# Worked problem: the three spin-allowed bands of tetrahedral $[\mathrm{CoCl_4}]^{2-}$

## Problem

Treat $[\mathrm{CoCl_4}]^{2-}$ as a $d^7$ ion in a field of $T_d$ symmetry. All energies are divided by $hc$ and written as wavenumbers. The model has four premises.

1. Seven electrons occupy five $d$ orbitals with a common radial function. The closed shells add a constant energy.
2. With the coordinate axes along the three $S_4$ axes, the ligand field puts the $e$ orbitals ($z^2$, $x^2-y^2$) at $-\tfrac35\Delta$ and the $t_2$ orbitals ($xy$, $xz$, $yz$) at $+\tfrac25\Delta$. Here $\Delta=10Dq>0$ is the tetrahedral splitting itself.
3. The electron repulsion has the same form as in a spherical ion. Its radial Slater integrals $F^0$, $F^2$, $F^4$ are parameters. We write $F_0=F^0$, $F_2=F^2/49$ and $F_4=F^4/441$, and take the Racah parameter $B=F_2-5F_4$ to be positive.
4. The nuclei are fixed, there is no spin–orbit coupling, and the ground state is a spin quartet. A band position is the difference of two term energies.

The two band positions below are made-up readings for this exercise, and $B_0$ is an assumed parameter. The results therefore describe the model ion and are not measured properties of the complex.

| Quantity | Value |
|---|---|
| Lower spin-allowed band permitted by the electric-dipole selection rule | 5500 cm⁻¹ |
| Upper spin-allowed band permitted by the electric-dipole selection rule | 15000 cm⁻¹ |
| Standard uncertainty $\sigma$ of each reading, the two being independent | 100 cm⁻¹ |
| Assumed Racah parameter $B_0$ of the model ion without ligands | 1000 cm⁻¹ |

**(a)** Derive closed formulas for the three quartet–quartet transitions $\nu_1<\nu_2<\nu_3$, and a sum rule that gives $B$.

**(b)** Assign the two readings. Find $\Delta$, $B$, the nephelauxetic ratio $\beta=B/B_0$ and the position of the remaining band.

**(c)** Find the composition of the highest quartet state, both by free-ion term and by configuration.

**(d)** Propagate the reading uncertainties to $\Delta$ and $B$ to first order.

**(e)** Show that the formulas of (a) also hold for tetrahedral $d^2$ and for octahedral $d^3$ and $d^8$.

## Solution

### (a) The band formulas

**Step 1: reduce seven electrons to two.** The Hamiltonian does not act on spin, so each quartet can be represented by its component with $M_S=\tfrac32$. Such a state has five spin-up and two spin-down electrons. The spin-up electrons fill all five orbitals, and their ligand-field energy is

$$2\left(-\tfrac35\Delta\right)+3\left(\tfrac25\Delta\right)=0 .$$

By Unsöld's theorem their charge density is spherical, so it shifts every spin-down $d$ orbital by the same amount. Exchange integrals between opposite spins vanish. The spin-up subshell thus adds a constant, and what remains is a problem of two electrons with parallel spins.

There are $\binom52=10$ such states. We write $\Phi(m,m')=-\Phi(m',m)$ for the normalised determinant whose spin-down electrons have magnetic quantum numbers $m$ and $m'$. The antisymmetric product of two $l=2$ orbitals contains $L=3$ and $L=1$. These are the terms $^4F$ and $^4P$, with seven and three orbital states.

**Step 2: find the separation of $^4F$ and $^4P$.** The repulsion energy of the pair in $\Phi(m,m')$ is the Coulomb integral $J$ minus the exchange integral $K$, where

$$J=\sum_{k=0,2,4}c^k(m,m)\,c^k(m',m')\,F^k,\qquad K=\sum_{k=0,2,4}\left[c^k(m,m')\right]^2F^k ,$$

$$c^k(m,m')=\sqrt{\frac{4\pi}{2k+1}}\int Y_{2m}^*\,Y_{k,m-m'}\,Y_{2m'}\,d\Omega .$$

The spherical harmonics have Condon–Shortley phases. Evaluating the angular integrals for the three determinants that we need gives:

| Determinant | $J$ | $K$ | $J-K$ |
|---|---|---|---|
| $\Phi(2,1)$ | $F_0-2F_2-4F_4$ | $6F_2+5F_4$ | $F_0-8F_2-9F_4$ |
| $\Phi(2,-1)$ | $F_0-2F_2-4F_4$ | $35F_4$ | $F_0-2F_2-39F_4$ |
| $\Phi(1,0)$ | $F_0+2F_2-24F_4$ | $F_2+30F_4$ | $F_0+F_2-54F_4$ |

The determinant $\Phi(2,1)$ has $M_L=3$ and so belongs to $^4F$, which gives $E_F=F_0-8F_2-9F_4$. The other two determinants span the space with $M_L=1$, which holds one state of each term. A trace does not depend on the basis, so their energies add up to $E_F+E_P$. Hence

$$E_P=F_0+7F_2-84F_4,\qquad E_P-E_F=15F_2-75F_4=15B .$$

Within the ten states the repulsion operator is therefore $E_F+15B\,\hat\Pi$, where $\hat\Pi$ projects onto $^4P$.

**Step 3: classify the states in $T_d$.** The filled spin-up subshell is totally symmetric, so the symmetry of a state is that of its spin-down pair. Reducing the antisymmetric products gives:

| Spin-down pair | Full configuration | Terms | Ligand-field energy |
|---|---|---|---|
| $e^2$ | $e^4t_2^3$ | $^4A_2$ | $-\tfrac65\Delta$ |
| $e\,t_2$ | $e^3t_2^4$ | $^4T_2$, $^4T_1$ | $-\tfrac15\Delta$ |
| $t_2^2$ | $e^2t_2^5$ | $^4T_1$ | $+\tfrac45\Delta$ |

The $^4P$ term transforms like an axial vector, that is, as $T_1$. The terms $^4A_2$ and $^4T_2$ are orthogonal to it and have the repulsion energy $E_F$. Each occurs once, so each is an eigenstate of the full Hamiltonian. From here on we measure energies from $^4A_2$, which lies at $E_F-\tfrac65\Delta$. The transition $^4A_2\to{}^4T_2$ then lies at

$$\nu_1=\Delta=10Dq . \tag{1}$$

**Step 4: build the $^4T_1$ matrix.** The two $^4T_1$ terms are coupled by $\hat\Pi$, so we need one state of $^4P$ explicitly. The one-electron lowering operator, in units of $\hbar$, acts as

$$l_-\lvert m\rangle=\sqrt{6-m(m-1)}\,\lvert m-1\rangle .$$

Applying $L_-$ three times to $\Phi(2,1)$, and dropping overall factors, gives

$$\Phi(2,1)\to\Phi(2,0)\to2\Phi(1,0)+\sqrt6\,\Phi(2,-1)\to\Phi(2,-2)+2\Phi(1,-1).$$

Put $\chi_1=\Phi(2,-2)$ and $\chi_2=\Phi(1,-1)$. The $M_L=0$ state of $^4F$ and the state orthogonal to it, which belongs to $^4P$, are

$$\lvert F,0\rangle=\frac{\chi_1+2\chi_2}{\sqrt5},\qquad \lvert P,0\rangle=\frac{-2\chi_1+\chi_2}{\sqrt5}. \tag{2}$$

The orbitals $m=\pm2$ span the same space as $x^2-y^2$ and $xy$, so $\chi_1$ belongs to $e^3t_2^4$. The orbitals $m=\pm1$ span the same space as $xz$ and $yz$, so $\chi_2$ belongs to $e^2t_2^5$. Their ligand-field energies above $^4A_2$ are $\Delta$ and $2\Delta$.

The state $\lvert P,0\rangle$ is the $z$ component of a $T_1$ term. The operations of $T_d$ do not mix configurations, so its two parts $\chi_1$ and $\chi_2$ are each the $z$ component of a $T_1$ term. By (2), the operator $15B\,\hat\Pi$ has diagonal elements $12B$ and $3B$ in this basis, and the off-diagonal element $-6B$. Adding the ligand field gives

$$H=\begin{pmatrix}\Delta+12B&-6B\\-6B&2\Delta+3B\end{pmatrix}. \tag{3}$$

The $x$ and $y$ components have the same eigenvalues by symmetry.

**Step 5: diagonalise.** The eigenvalues of (3) are the roots of

$$f(\nu)=\nu^2-(3\Delta+15B)\,\nu+2\Delta^2+27B\Delta=0 . \tag{4}$$

The discriminant is $(9B-\Delta)^2+144B^2=225B^2-18B\Delta+\Delta^2$. With $\Delta=10Dq$, and with the minus sign belonging to $\nu_2$,

$$\boxed{\;\nu_{2,3}=15Dq+\tfrac{15}{2}B\mp\tfrac12\sqrt{225B^2-180B\,Dq+100Dq^2}\;} \tag{5}$$

The square root cancels in the sum, leaving $\nu_2+\nu_3=3\Delta+15B$. Together with (1) this is the sum rule

$$\boxed{\;15B=\nu_2+\nu_3-3\nu_1\;} \tag{6}$$

The order of the levels follows from two values of $f$. Since $f(\tfrac95\Delta)=-\tfrac4{25}\Delta^2$ is negative, $\tfrac95\Delta$ lies between the roots. Since $f(\Delta)=12B\Delta$ is positive and $\Delta<\tfrac95\Delta$, the value $\Delta$ lies below both roots. For positive $\Delta$ and $B$ we therefore have

$$0<\nu_1<\nu_2<\tfrac95\nu_1<\nu_3 . \tag{7}$$

This also shows that $^4A_2$ is the lowest quartet.

### (b) Assignment and parameters

In $T_d$ the electric dipole operator transforms as $T_2$, and $A_2\otimes T_2=T_1$. Symmetry thus permits the two transitions $^4A_2\to{}^4T_1$ and forbids $^4A_2\to{}^4T_2$. The readings are $\nu_2$ = 5500 cm⁻¹ and $\nu_3$ = 15000 cm⁻¹.

The sum rule needs $\nu_1$, which is not given, so we use the product of the roots as well. From (4),

$$s\equiv\nu_2+\nu_3=3\Delta+15B,\qquad p\equiv\nu_2\nu_3=2\Delta^2+27B\Delta .$$

Substituting $B=(s-3\Delta)/15$ into the product gives

$$17\Delta^2-9s\Delta+5p=0 , \tag{8}$$

with the solutions

$$\Delta_\pm=\frac{9s\pm Q}{34},\qquad Q=\sqrt{81s^2-340p}. \tag{9}$$

The data give $s$ = 20500 cm⁻¹ and $p$ = 8.25 × 10⁷ cm⁻². The radicand is 5.990 × 10⁹ cm⁻², so $Q$ = 77397 cm⁻¹. Each root comes with its own value of $B$:

| Root | $\Delta$ in cm⁻¹ | $B=(s-3\Delta)/15$ in cm⁻¹ |
|---|---|---|
| $\Delta_-$ | 3150 | 736.6 |
| $\Delta_+$ | 7703 | -173.9 |

The root $\Delta_+$ has a negative $B$ and contradicts premise 3. The solution is therefore

- $\Delta$ = 3150 cm⁻¹, or $Dq$ = 315 cm⁻¹;
- $B$ = 737 cm⁻¹;
- $\beta$ = (737 cm⁻¹)/(1000 cm⁻¹) = 0.74, for the assumed $B_0$.

By (1) the remaining band lies at $\nu_1$ = 3150 cm⁻¹. With the vacuum wavelength $\lambda=1/\nu$, the three transitions of the model are:

| Band | Upper term | $\nu$ in cm⁻¹ | $\lambda$ in nm | Electric-dipole rule |
|---|---|---|---|---|
| $\nu_1$ | $^4T_2$ | 3150 | 3175 | forbidden |
| $\nu_2$ | lower $^4T_1$ | 5500 | 1818 | permitted |
| $\nu_3$ | upper $^4T_1$ | 15000 | 667 | permitted |

To check the arithmetic, put the parameters back into (5). The centre of the two $^4T_1$ levels is $15Dq+\tfrac{15}{2}B$ = 10250 cm⁻¹, and half the square root is 4750 cm⁻¹. Their difference and sum are 5500 cm⁻¹ and 15000 cm⁻¹, which are the readings. The ratio $\nu_2/\nu_1$ = 1.75 lies between 1 and $\tfrac95$, as (7) requires.

The splitting $\Delta$ is varied in the figure, which shows the three transitions (1) and (5) with $B$ held at 737 cm⁻¹. As $\Delta$ grows, $\nu_1$ and $\nu_2$ rise from zero and $\nu_3$ rises from the $^4P$–$^4F$ separation $15B$, and the curves keep the order (7). At $\Delta$ = 3150 cm⁻¹ the two $^4T_1$ curves pass through the readings, and the $^4T_2$ line gives the remaining band.

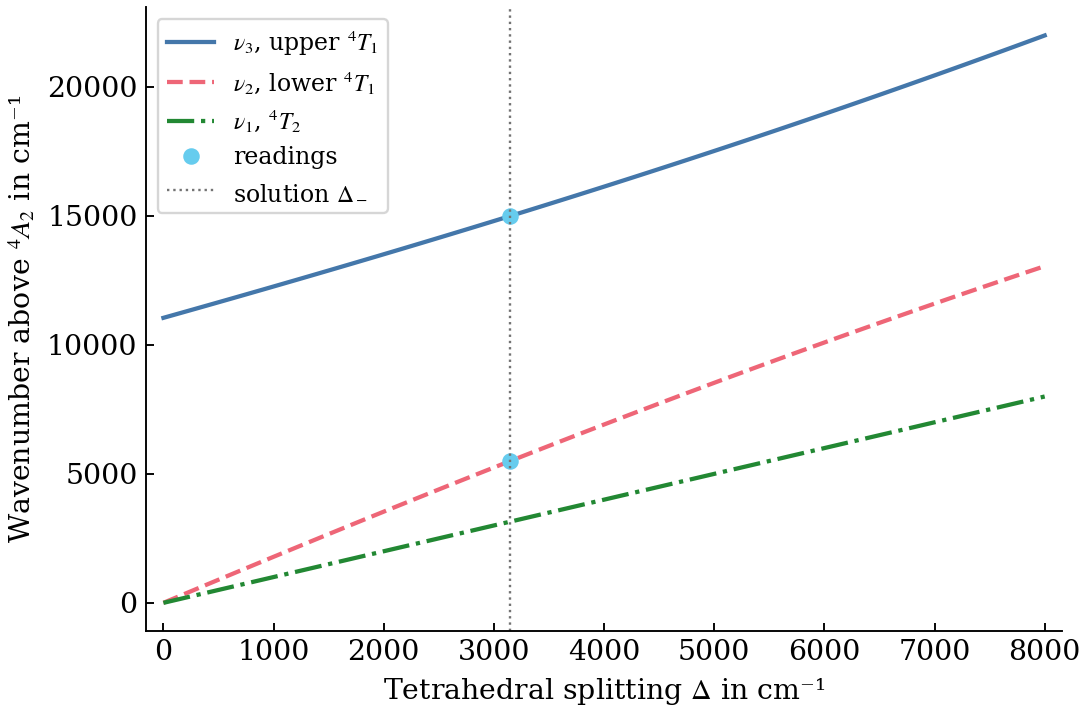

### (c) Composition of the highest quartet

Let $\chi$ be a normalised combination of $\chi_1$ and $\chi_2$, and let $w$ be its squared overlap with the upper eigenstate of (3). Its squared overlap with the lower eigenstate is then $1-w$, so $\langle\chi\rvert H\lvert\chi\rangle=w\nu_3+(1-w)\nu_2$. Solving for $w$ gives

$$w=\frac{\langle\chi\rvert H\lvert\chi\rangle-\nu_2}{\nu_3-\nu_2}. \tag{10}$$

For the composition by term, take $\chi=\lvert P,0\rangle$. Equations (2) and (3) give the expectation value $15B+\tfrac65\Delta$ = 14830 cm⁻¹, and (10) gives $w_P$ = 0.982. The upper state is 98.2 % $^4P$ and 1.8 % $^4F$. The lower state has these weights interchanged, so we label the upper term $^4T_1(P)$ and the lower term $^4T_1(F)$.

For the composition by configuration, take $\chi=\chi_2$. The expectation value is $2\Delta+3B$ = 8510 cm⁻¹, and (10) gives $w_2$ = 0.317. The upper state is 31.7 % $e^2t_2^5$ and 68.3 % $e^3t_2^4$.

The doubly excited configuration $e^2t_2^5$ thus has its larger weight in the *lower* $^4T_1$ state. The reason is visible in (3): the diagonal elements differ by $H_{11}-H_{22}=9B-\Delta$ = 3480 cm⁻¹. This is positive, so the repulsion saved in $\chi_2$ exceeds the cost of promoting a second electron.

### (d) Uncertainties

Differentiate (8), using $ds=d\nu_2+d\nu_3$, $dp=\nu_3\,d\nu_2+\nu_2\,d\nu_3$ and, for the chosen root, $34\Delta-9s=-Q$. Together with the sum rule this gives

$$\frac{\partial\Delta}{\partial\nu_2}=\frac{5\nu_3-9\Delta}{Q},\qquad \frac{\partial\Delta}{\partial\nu_3}=\frac{5\nu_2-9\Delta}{Q},\qquad \frac{\partial B}{\partial\nu_i}=\frac1{15}\left(1-3\frac{\partial\Delta}{\partial\nu_i}\right).$$

These derivatives are pure numbers. For independent readings, the first-order uncertainty of a parameter $X$ is

$$\sigma_X=\sigma\sqrt{\left(\frac{\partial X}{\partial\nu_2}\right)^2+\left(\frac{\partial X}{\partial\nu_3}\right)^2}.$$

| $X$ | $\partial X/\partial\nu_2$ | $\partial X/\partial\nu_3$ | $\sigma_X$ in cm⁻¹ |
|---|---|---|---|
| $\Delta$ | 0.603 | −0.0110 | 60 |
| $B$ | −0.0539 | 0.0689 | 9 |

The splitting is 55 times as sensitive to $\nu_2$ as to $\nu_3$. The two readings act on $B$ with opposite signs, and with magnitudes that differ by less than a factor of two. The parameters of the model are $\Delta$ = (3150 ± 60) cm⁻¹ and $B$ = (737 ± 9) cm⁻¹.

### (e) The other ions with an $A_2$ ground term

Keep the premises, but change the electron number and the geometry, and consider the states of highest spin. For tetrahedral $d^2$, the $M_S=1$ states consist of two parallel-spin electrons. This is the problem solved in Steps 2 to 5, with triplets in place of quartets.

For octahedral $d^3$ and $d^8$ with $M_S=S$, the subshell of one spin holds three electrons, while the other is empty or full and adds a constant. Each determinant can be labelled by the two vacancies in the partly filled subshell. By the particle–hole theorem, their repulsion matrix is that of two electrons, up to a constant.

The five orbital energies sum to zero, so a vacancy contributes minus the energy of its orbital. An octahedral field of splitting $\Delta=10Dq>0$ puts $e_g$ at $+\tfrac35\Delta$ and $t_{2g}$ at $-\tfrac25\Delta$. A vacancy therefore has the energy $-\tfrac35\Delta$ in $e_g$ and $+\tfrac25\Delta$ in $t_{2g}$, which is the level scheme of premise 2. Equations (1), (5) and (6) thus hold for all four cases, each with its own $\Delta$ and $B$.